Spatial transfer function of a cooled die

Statement

A laterally unbounded die occupies 0 ≤ z ≤ t, where z is the depth below the heated face. Its thermal conductivity k is uniform, isotropic and independent of temperature, and no heat is generated in its volume. T is the steady temperature rise above an isothermal carrier. At each point of the base, the joint passes a flux hT to the carrier, with a constant coefficient 0 < h < ∞. The net flux entering the top face is q cos(sx), where x lies along the wave vector, s ≥ 0 is the lateral wavenumber and L = 2π/s is the period. Fourier's law and conservation of energy give

∂²T/∂x² + ∂²T/∂z² = 0 for 0 < z < t,  (1)

−k ∂T/∂z = q cos(sx) at z = 0,  (2)

−k ∂T/∂z = hT at z = t.  (3)

T is taken to be independent of the other lateral coordinate, periodic in x with period L (any period if s = 0), and twice continuously differentiable up to the faces.

The surface temperature is then a harmonic of the same wavenumber and phase as the flux, T(x, 0) = G(s) q cos(sx), with

G(s) = (1/(ks)) · (ks + h tanh(st))/(h + ks tanh(st)).  (4)

The transfer function G is a thermal resistance times an area, with SI unit m² K/W. Because the problem is linear, a finite sum of flux harmonics produces the sum of their responses. G has four properties.

(a) At s = 0 the resistances of joint and die add: G(0) = 1/h + t/k. This is also the limit of (4) as s → 0.

(b) G is positive and falls strictly as s increases.

(c) At large s, G approaches 1/(ks) in the sense that, for every h and every s > 0,

|ksG − 1| < 2/(exp(2st) − 1).  (5)

G lies below 1/(ks) for s < h/k, equals it at s = h/k and lies above it for s > h/k.

(d) The flux harmonic arrives at the base with amplitude ηq, and η also fixes the sensitivity of G to the joint resistance 1/h:

η = 1/(cosh(st) + (ks/h) sinh(st)),  ∂G/∂(1/h) = η².  (6)

Values for a model die

A GaAs die on a gold–tin solder joint is represented by a model of thickness t = 100 µm, with an assumed conductivity k = 50 W/(m K) and an assumed coefficient h = 100 W/(cm² K) for the solder and its interfaces together. The numbers below belong to this model.

The joint contributes 1/h = 1 mm² K/W and the die t/k = 2 mm² K/W, so G(0) = 3 mm² K/W. Equations (4) and (6) give:

L (µm) | G (mm² K/W) | G/G(0) | ksG | η
5000 | 2.97 | 0.989 | 0.1864 | 0.984
1000 | 2.36 | 0.787 | 0.7414 | 0.707
500 | 1.53 | 0.511 | 0.9637 | 0.343
200 | 0.637 | 0.212 | 1.0008 | 0.0336
100 | 0.318 | 0.106 | 1.0000 | 9.02 × 10⁻⁴

G falls to half of G(0) at a period of 487 µm and crosses 1/(ks) at L = 2πk/h = 314 µm.

A pattern of hot stripes with flux q₀(1 + cos(sx)) has a mean surface rise q₀G(0) and a ripple of amplitude q₀G(s). For q₀ = 500 W/cm² and L = 200 µm these are 15 K and 3.19 K, so the peak rise is 18.2 K. Doubling h lowers the mean by 16.7 % and the ripple by 0.13 %. The small change in the ripple follows from (6), since little of this harmonic reaches the joint.

The joint matters at long periods, where $G$ levels off at $G(0)$, and hardly at all at short ones, where $G$ follows $1/(ks)$ whichever joint is used. The figure shows (4) against $L$ for $t$ = 100 µm and $k$ = 50 W/(m K), with $h$ = 100 W/(cm² K) and with twice that value. Doubling $h$ lowers the plateau from 3 to 2.50 mm² K/W, but the two curves nearly coincide below 314 µm, the period at which the curve of the model die crosses $1/(ks)$.

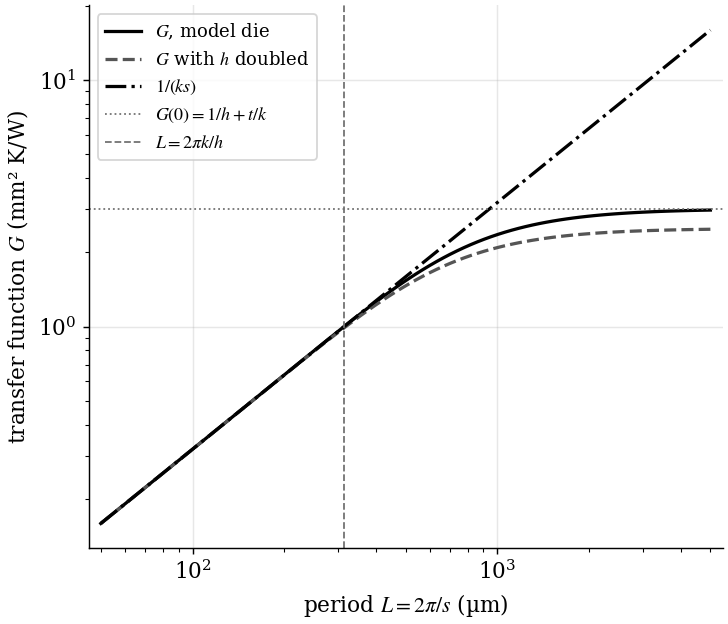

First derivation: separation of variables

Try T = θ(z) cos(sx) with s > 0. Equation (1) becomes θ″ = s²θ, whose general solution can be written about the base as

θ(z) = A cosh(s(t − z)) + C sinh(s(t − z)).

The amplitude of the downward flux is

−kθ′(z) = ks[A sinh(s(t − z)) + C cosh(s(t − z))].

At z = t the temperature amplitude is A and the flux amplitude is ksC. Condition (3) therefore requires C = hA/(ks). Condition (2) then reads

q = A[ks sinh(st) + h cosh(st)].

The bracket is positive, so this determines A, and

θ(z) = (q/(ks)) · [ks cosh(s(t − z)) + h sinh(s(t − z))]/[ks sinh(st) + h cosh(st)].  (7)

Setting z = 0 and dividing numerator and denominator by cosh(st) gives θ(0) = G(s)q, with G as in (4).

For s = 0 the equation is θ″ = 0. The flux equals q at every depth, condition (3) gives θ(t) = q/h, and so θ(z) = q/h + q(t − z)/k. Hence G(0) = 1/h + t/k.

It remains to show that no other solution exists. The difference W of two solutions obeys (1) and (3) and has zero flux at the top face. Multiply (1) by kW and integrate over one period and over the thickness. In Green's first identity the lateral boundary terms cancel by periodicity and the top term vanishes, which leaves

k ∬ |∇W|² dx dz + h ∫ W(x, t)² dx = 0.

Neither term is negative, so both vanish. W is thus constant and is zero at the base, which means W = 0. This proves (4).

To obtain the properties, write (4) as

G = [1/h + tanh(st)/(ks)]/[1 + (ks/h) tanh(st)].

As s → 0 the numerator tends to 1/h + t/k and the denominator to 1, which completes (a). Differentiation with respect to 1/h gives

∂G/∂(1/h) = [1 − tanh²(st)]/[1 + (ks/h) tanh(st)]² = 1/[cosh(st) + (ks/h) sinh(st)]².

By (7) the base flux amplitude hθ(t) equals ηq, with η as in (6), so (d) follows.

Next put E = exp(−2st) and r = (ks − h)/(ks + h). With tanh(st) = (1 − E)/(1 + E), equation (4) becomes

ksG = (1 + rE)/(1 − rE), so that ksG − 1 = 2rE/(1 − rE).

For s > 0 both |r| and E are less than 1. The difference ksG − 1 therefore has the sign of r, and its magnitude is less than 2E/(1 − E). This proves (c).

Second derivation: depth modes and a contour sum

This route expands the field in modes of the thickness and sums their responses by the residue theorem. Define the Biot number B = ht/k and the reduced wavenumber u = st.

Step 1: the modes. Consider the eigenvalue problem

φ″ = −(λ/t)²φ,  φ′(0) = 0,  −kφ′(t) = hφ(t).

Multiplying by the complex conjugate of φ and integrating by parts gives

(λ/t)² ∫₀ᵗ |φ|² dz = ∫₀ᵗ |φ′|² dz + (h/k)|φ(t)|²,

so λ² is real and positive. The condition at the top selects φ = cos(λz/t), and the condition at the base requires

Δ(λ) = λ sin λ − B cos λ = 0.  (8)

Every complex zero of Δ supplies an eigenfunction, so all its zeros are real. Equation (8) is equivalent to λ tan λ = B. For n = 0, 1, 2, …, the function λ tan λ rises from 0 to ∞ between nπ and nπ + π/2, and it is negative between nπ + π/2 and (n + 1)π. There is thus one root λₙ in each interval of the first kind, and the zeros of Δ are ±λₙ.

By the Sturm–Liouville theorem for a regular problem with separated boundary conditions, the functions φₙ = cos(λₙz/t) form a complete orthogonal set on 0 ≤ z ≤ t. Equation (8) allows us to write

cos λₙ = cₙλₙ,  sin λₙ = cₙB,  with cₙ² = 1/(λₙ² + B²).  (9)

The squared norm of a mode is then

∫₀ᵗ φₙ² dz = (t/2)(1 + sin λₙ cos λₙ/λₙ) = t/wₙ,

where

wₙ = 2(λₙ² + B²)/(λₙ² + B² + B),  0 < wₙ < 2.  (10)

Step 2: projection. Let Tₙ(x) = ∫₀ᵗ T φₙ dz. Two integrations by parts give

∫₀ᵗ φₙ ∂²T/∂z² dz = [φₙ ∂T/∂z − φₙ′T]₀ᵗ − (λₙ/t)²Tₙ.

The bracket vanishes at z = t, because T and φₙ obey the same condition there. By (2), the lower limit contributes +(q/k) cos(sx). The projection of (1) is therefore

d²Tₙ/dx² − (λₙ/t)²Tₙ = −(q/k) cos(sx).

The homogeneous solutions are combinations of exp(±λₙx/t), and no nonzero combination is periodic. Hence

Tₙ(x) = (qt²/k) cos(sx)/(u² + λₙ²).

Step 3: the series. Completeness gives T = Σ (wₙ/t)Tₙφₙ in the mean-square sense, with sums running over n ≥ 0. Since wₙ < 2 and λₙ > nπ, the terms with n ≥ 1 are bounded by a constant times 1/n². By the Weierstrass test the series converges uniformly. Its sum is continuous and so equals T at every depth, including z = 0. There φₙ = 1, and T(x, 0) = G q cos(sx) with

G = (t/k) Σ wₙ/(u² + λₙ²).  (11)

The wₙ and λₙ do not depend on s. Each term is positive and falls strictly as s increases, which proves (b).

Step 4: the sum. Introduce the meromorphic function

f(λ) = (λ cos λ + B sin λ)/Δ(λ).

By (9), its numerator at λₙ is cₙ(λₙ² + B²), while

Δ′(λₙ) = (1 + B) sin λₙ + λₙ cos λₙ = cₙ(λₙ² + B² + B).

Thus f has a simple pole at λₙ with residue wₙ/2. Because f is odd, its residue at −λₙ is the same.

For u > 0, integrate f(λ)/(λ² + u²) around the square with corners (±1 ± i)(m + 1/2)π, where m is a large integer. On these squares |cot λ| < 2. The form

f = (cot λ + B/λ)/(1 − (B/λ) cot λ)

then shows that f is bounded on them, independently of m, once |λ| ≥ 4B. The integrand is of order 1/m² and the perimeter of order m, so the integral tends to zero. The residues must therefore add to zero.

The poles at ±λₙ contribute Σ wₙ/(u² + λₙ²). The poles at ±iu together contribute

f(iu)/(iu) = −(u cosh u + B sinh u)/[u(u sinh u + B cosh u)].

Consequently

Σ wₙ/(u² + λₙ²) = (u + B tanh u)/[u(B + u tanh u)].  (12)

Multiplying by t/k and restoring u = st and B = ht/k gives (4). The series also converges uniformly in u, so it is continuous at u = 0. There (12) tends to 1 + 1/B, which gives G(0) = t/k + 1/h again.

What each route assumes

Both routes rest on the physical premises of (1)–(3): a steady state, Fourier conduction with constant isotropic k, uniform thickness, heat supplied through the top face, and a local linear joint with uniform h > 0 above an isothermal carrier. Both work with smooth, laterally periodic fields. Neither restricts the size of st or of ht/k.

The first route takes the product θ(z) cos(sx) as a trial form. It needs k, t and h to be independent of x so that cos(sx) factors out of all three equations, and k to be independent of z so that the depth functions are hyperbolic. It proves that a solution exists by constructing one. The trial form is justified afterwards by the uniqueness argument, which uses k > 0, h > 0 and periodicity.

The second route assumes that a smooth periodic solution exists, but assumes no form for it: the factor cos(sx) comes out of the projected equations. It needs k, t and h to be independent of x so that one set of modes serves at every lateral position. It uses h > 0 to make every λₙ² positive, which excludes periodic homogeneous solutions and keeps (11) finite at s = 0. Its mathematical premises are the Sturm–Liouville completeness theorem, the Weierstrass test and the residue theorem. It does not require the series to be differentiated term by term, because the applied flux enters through the boundary term of Step 2.